Dear colleague,

When a Czochralski silicon wafer is annealed with more oxygen in solution than the crystal can hold in equilibrium, the excess can leave as $\mathrm{SiO_2}$ particles. If diffusion limits their growth and all particles start together, one time $\tau$ fixes the whole course of the reaction. The precipitated fraction first rises as $t^{3/2}$, and the remaining supersaturation finally decays as $e^{-t/\tau}$. Here is the derivation with its numerical factors, so that you can turn a measured decay into a particle density.

## 1. Premises and conventions

1. All concentrations count oxygen atoms per unit volume. $C_0$ is the uniform dissolved concentration at $t=0$, $C_{eq}<C_0$ is the dissolved concentration in equilibrium with the oxide, and $C_p$ is the concentration inside the oxide. Each formula unit of $\mathrm{SiO_2}$ holds two oxygen atoms, so $C_p=2n_{ox}$, where $n_{ox}$ is the density of formula units.
2. The temperature is constant. Oxygen obeys Fick's law with a constant, isotropic diffusivity $D$.
3. There are $N$ particles per unit volume. They start at $t=0$ with zero radius and remain spheres of one common radius $r(t)$. No particles are added or lost later.
4. The dissolved concentration at the oxide surface is $C_{eq}$, whatever the radius. This premise leaves out a slow surface reaction and the effect of curvature on solubility.
5. The silicon matrix stays at rest. The silicon displaced by the oxide is taken up without changing $D$, $C_{eq}$ or the particle shape.
6. Each particle sits at the centre of a spherical cell of radius $R$, with $\tfrac{4}{3}\pi R^3N=1$. No oxygen crosses the outer surface of the cell.
7. The ratio $C_0/C_p$ is small, and so is the cube root of
$$\Omega=\frac{C_0-C_{eq}}{C_p}.$$
I keep the leading order in both.

The distance from the particle centre is $\rho$. The mean dissolved concentration in the matrix part of the cell is $\bar C(t)$.

The first task is to find the oxygen current $I$ into one particle. I do this twice: for early times, when a particle does not yet feel the cell boundary, and for later times, when the whole cell is being drained.

## 2. The current at early times

Before depletion reaches the cell boundary, the particle grows as if in an infinite matrix with $C\to C_0$ far away. The diffusion equation is
$$\frac{\partial C}{\partial t}=\frac{D}{\rho^2}\frac{\partial}{\partial\rho}\left(\rho^2\frac{\partial C}{\partial\rho}\right).$$
Seek a solution that depends on $\zeta=\rho/(2\sqrt{Dt})$. The left side becomes $-(\zeta/2t)\,C'$ and the right side becomes $(1/4t)(C''+2C'/\zeta)$, with primes for derivatives in $\zeta$. Hence
$$C''+\left(\frac{2}{\zeta}+2\zeta\right)C'=0,\qquad C'=B\,\frac{e^{-\zeta^2}}{\zeta^2}.$$
Integrating inward from infinity, where $C=C_0$, gives
$$C=C_0-B\left[\frac{e^{-\zeta^2}}{\zeta}-\sqrt\pi\,\mathrm{erfc}\,\zeta\right].$$

The surface must sit at a fixed value $\zeta=\lambda$, because the concentration there is constant. Therefore $r=2\lambda\sqrt{Dt}$, and premise 4 requires
$$C_0-C_{eq}=B\left[\frac{e^{-\lambda^2}}{\lambda}-\sqrt\pi\,\mathrm{erfc}\,\lambda\right].$$

The constant $\lambda$ follows from oxygen balance at the moving surface. The volume swept by the surface already contains oxygen at concentration $C_{eq}$, so diffusion must supply the difference:
$$(C_p-C_{eq})\frac{dr}{dt}=D\left.\frac{\partial C}{\partial\rho}\right|_{\rho=r}.$$
With $dr/dt=\lambda\sqrt{D/t}$ and $\partial C/\partial\rho=C'/(2\sqrt{Dt})$, this reads $(C_p-C_{eq})\lambda=Be^{-\lambda^2}/(2\lambda^2)$. Eliminating $B$ yields
$$\frac{C_0-C_{eq}}{C_p-C_{eq}}=2\lambda^2\left[1-\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erfc}\,\lambda\right].$$
By premise 7 the left side is $\Omega$ at leading order, and it is small. Then $\lambda$ is small, the bracket tends to 1, and $2\lambda^2=\Omega$. The radius obeys
$$r^2=4\lambda^2Dt=2D\Omega t.$$

The corresponding current is
$$I=4\pi r^2C_p\frac{dr}{dt}=2\pi rC_p\frac{d(r^2)}{dt}=4\pi Dr(C_0-C_{eq}).$$

## 3. The current when the whole cell drains

The time for oxygen to redistribute across a cell is of order $R^2/D$. For later times I add one premise:

8. The dissolved concentration falls at the same rate $s$ throughout the cell, and $r$ may be held fixed while the profile is computed.

Section 6 compares $R^2/D$ with the duration of the reaction. With $\partial C/\partial t=-s$, the diffusion equation becomes
$$\frac{D}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dC}{d\rho}\right)=-s.$$
One integration, with zero gradient at $\rho=R$, gives
$$\frac{dC}{d\rho}=\frac{s}{3D}\left(\frac{R^3}{\rho^2}-\rho\right).$$
A second integration, with $C=C_{eq}$ at $\rho=r$, gives
$$C-C_{eq}=\frac{s}{3D}\left[R^3\left(\frac1r-\frac1\rho\right)-\frac{\rho^2-r^2}{2}\right].$$

To express the current through $\bar C$, average this profile over the shell $r<\rho<R$. The two averages needed are
$$\left\langle\frac1\rho\right\rangle=\frac32\,\frac{R^2-r^2}{R^3-r^3},\qquad \langle\rho^2\rangle=\frac35\,\frac{R^5-r^5}{R^3-r^3}.$$
With $\eta=r/R$ the result is
$$\bar C-C_{eq}=\frac{sR^3}{3Dr}\,g(\eta),$$
$$g(\eta)=1-\frac{3\eta(1-\eta^2)}{2(1-\eta^3)}-\frac{3\eta(1-\eta^5)}{10(1-\eta^3)}+\frac{\eta^3}{2}.$$

The current is the surface area times the diffusive flux, $I=4\pi r^2D\,(dC/d\rho)_{\rho=r}=\tfrac43\pi s(R^3-r^3)$. Eliminating $s$ leads to
$$I=4\pi Dr(\bar C-C_{eq})\,K(\eta),\qquad K(\eta)=\frac{1-\eta^3}{g(\eta)}=1+\frac95\eta+\dots$$
At leading order in $\eta$, $K=1$ and
$$I=4\pi Dr(\bar C-C_{eq}).$$
This is the early current with $C_0$ replaced by $\bar C$. I therefore use this one law from start to finish. Section 6 shows that the two descriptions join.

## 4. Conservation and the equation of growth

Oxygen conservation in a cell reads $C_pr^3+\bar C(R^3-r^3)=C_0R^3$, so that
$$\frac{r^3}{R^3}=\frac{C_0-\bar C}{C_p-\bar C}.$$
At leading order the denominator is $C_p$. Growth stops when $\bar C=C_{eq}$, which fixes the final radius:
$$r_f^3=\Omega R^3=\frac{3(C_0-C_{eq})}{4\pi NC_p}.$$

Let $x=r/r_f$. The precipitated fraction $W$ of the available excess, and the remaining fraction $f$, are
$$W=\frac{C_0-\bar C}{C_0-C_{eq}}=x^3,\qquad f=\frac{\bar C-C_{eq}}{C_0-C_{eq}}=1-x^3.$$

At leading order a particle grows according to $4\pi r^2C_p\,dr/dt=I$. Inserting the current law gives
$$r\frac{dr}{dt}=D\Omega(1-x^3).$$
Divide by $r_f^2$ and use $\Omega=\tfrac43\pi Nr_f^3$. The coefficient on the right becomes $D\Omega/r_f^2=\tfrac43\pi DNr_f$, and therefore
$$x\frac{dx}{dt}=\frac{1-x^3}{3\tau},\qquad \tau=\frac{1}{4\pi DNr_f}.$$

The variables separate. Since $x=0$ at $t=0$,
$$\frac t\tau=\int_0^x\frac{3y\,dy}{1-y^3}.$$
The integrand splits into partial fractions,
$$\frac{3y}{1-y^3}=\frac{1}{1-y}+\frac{y-1}{1+y+y^2},$$
and the integral is
$$\frac t\tau=\frac12\ln\frac{1+x+x^2}{(1-x)^2}-\sqrt3\arctan\frac{\sqrt3\,x}{2+x}.$$
This is the complete precipitation curve in implicit form: choose $x$, then read off $t/\tau$ and $W=x^3$.

## 5. The two limits

**Early times.** For small $x$ the integrand is $3y+3y^4+\dots$, hence
$$\frac{2t}{3\tau}=x^2+\frac25x^5+\dots$$
The first term gives $x^2=2t/(3\tau)$. With the definitions of $\tau$ and $r_f$, this is
$$r^2=\frac{2Dt(C_0-C_{eq})}{C_p},$$
in agreement with Section 2. The precipitated fraction is
$$W=\left(\frac{2t}{3\tau}\right)^{3/2}.$$
To see how this law begins to depart from the full curve, raise the two-term series to the power $3/2$:
$$\left(\frac{2t}{3\tau}\right)^{3/2}=W\left(1+\frac35W+\dots\right).$$
The early law thus overestimates $W$ by the relative amount $\tfrac35W$ at first order.

The exponent $3/2$ has a direct reading. The radius of each particle grows as $t^{1/2}$, and the oxygen it holds grows as the cube of the radius.

**Late times.** Multiply $f=(1-x)(1+x+x^2)$ by the exponential of the implicit solution. The factors $1-x$ cancel:
$$f\,e^{t/\tau}=G(x),\qquad G(x)=(1+x+x^2)^{3/2}\exp\left(-\sqrt3\arctan\frac{\sqrt3\,x}{2+x}\right).$$
As $t\to\infty$, $x\to1$ and the arctangent tends to $\pi/6$. The limiting law is
$$f\to A\,e^{-t/\tau},\qquad A=3\sqrt3\,e^{-\pi/(2\sqrt3)},$$
with $A$ equal to 2.10.

The approach to this limit is from below, because
$$\frac{d\ln G}{dx}=\frac{3x}{1+x+x^2}>0\quad\text{for }x>0.$$
$G$ rises from 1 at $x=0$ to $A$ at $x=1$. For every $t>0$ this implies
$$e^{-t/\tau}<f<A\,e^{-t/\tau}.$$
If you plot $\ln f$ against $t$, the final straight line has slope $-1/\tau$. Extended back to $t=0$, it meets the axis at $\ln A$, above the true starting value of zero. The intercept reflects the initial period in which the particles are still small and collect oxygen slowly.

How soon does the decay settle onto its final straight line? The figure shows $f$ on a logarithmic scale against $t/\tau$, together with the two bounds; in these scaled variables no other parameter has to be fixed. The full curve starts at the lower bound and bends towards the upper one, and at $t=3\tau$ it lies only 3.4 % below the late law.

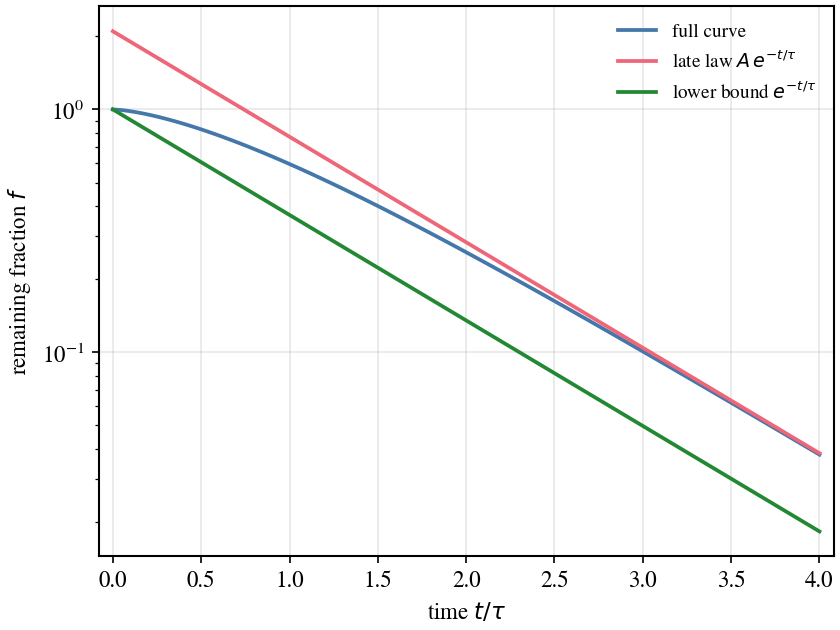

## 6. Joining the two descriptions

The cell relation $4\pi N=3/R^3$ turns the time constant into $\tau=R^3/(3Dr_f)$. Compared with the redistribution time,
$$\frac{\tau}{R^2/D}=\frac{R}{3r_f}=\frac{1}{3\,\Omega^{1/3}}.$$
This ratio grows without bound as $\Omega\to0$. In that limit oxygen redistributes within a cell much faster than the cell is drained, which is the condition behind premise 8.

The early law also gives the fraction precipitated at $t=R^2/D$:
$$W=\left(\frac{2r_f}{R}\right)^{3/2}=2^{3/2}\,\Omega^{1/2}.$$
It vanishes as $\Omega\to0$. At the changeover $\bar C$ therefore equals $C_0$ at leading order, and the currents of Sections 2 and 3 coincide.

## 7. What a measured decay tells you

The final radius itself depends on $N$. Substituting $r_f=(3\Omega/4\pi N)^{1/3}$ into $\tau$ gives
$$\frac1\tau=4\pi DN^{2/3}\left(\frac{3\Omega}{4\pi}\right)^{1/3}.$$
At fixed $D$ and $\Omega$, eight times as many particles shorten $\tau$ by a factor of four. Solving for the density,
$$N=\left[\frac{4\pi}{3\,\Omega\,(4\pi D\tau)^3}\right]^{1/2}.$$
Thus the slope of your late decay determines $N$ once $D$ and $\Omega$ are known. Since $N\propto D^{-3/2}$ at fixed $\tau$ and $\Omega$, a small relative error in $D$ enters $N$ multiplied by $3/2$.

## 8. A numerical illustration

Take a model Czochralski silicon wafer whose parameters are all assumed:

| Assumed quantity | Value |
|---|---|
| initial dissolved oxygen $C_0$ | 8 × 10¹⁷ cm⁻³ |
| equilibrium oxygen $C_{eq}$ | 10¹⁷ cm⁻³ |
| oxide formula units $n_{ox}$ | 2.2 × 10²² cm⁻³ |
| oxygen diffusivity $D$ | 10⁻¹¹ cm²/s |
| particle density $N$ | 10¹⁰ cm⁻³ |

The oxide then holds $C_p=2n_{ox}$ = 4.40 × 10²² oxygen atoms per cm³, and $\Omega$ = 1.59 × 10⁻⁵. The cell radius is $R$ = 2880 nm and the final particle radius is $r_f$ = 72.4 nm. The time constant follows as
$$\tau=\frac{1}{4\pi DNr_f},$$
which is 1.10 × 10⁵ s. The redistribution time $R^2/D$ is 8290 s, shorter than $\tau$ by the factor 13.3. At the final radius the current factor of Section 3 is $K$ = 1.05, where the leading-order law uses 1.

Now consider two annealing times, one for each limit:

| Annealing time | Quantity | Limiting law | Full curve |
|---|---|---|---|
| 3 × 10⁴ s | precipitated fraction $W$ | 0.0776 | 0.0742 |
| 3 × 10⁵ s | remaining fraction $f$ | 0.137 | 0.131 |

Both limiting laws lie above the full curve, as Section 5 requires. At the first time the particles have a radius of 30.4 nm. At the second, the mean dissolved oxygen concentration has fallen from 8 × 10¹⁷ cm⁻³ to 1.92 × 10¹⁷ cm⁻³.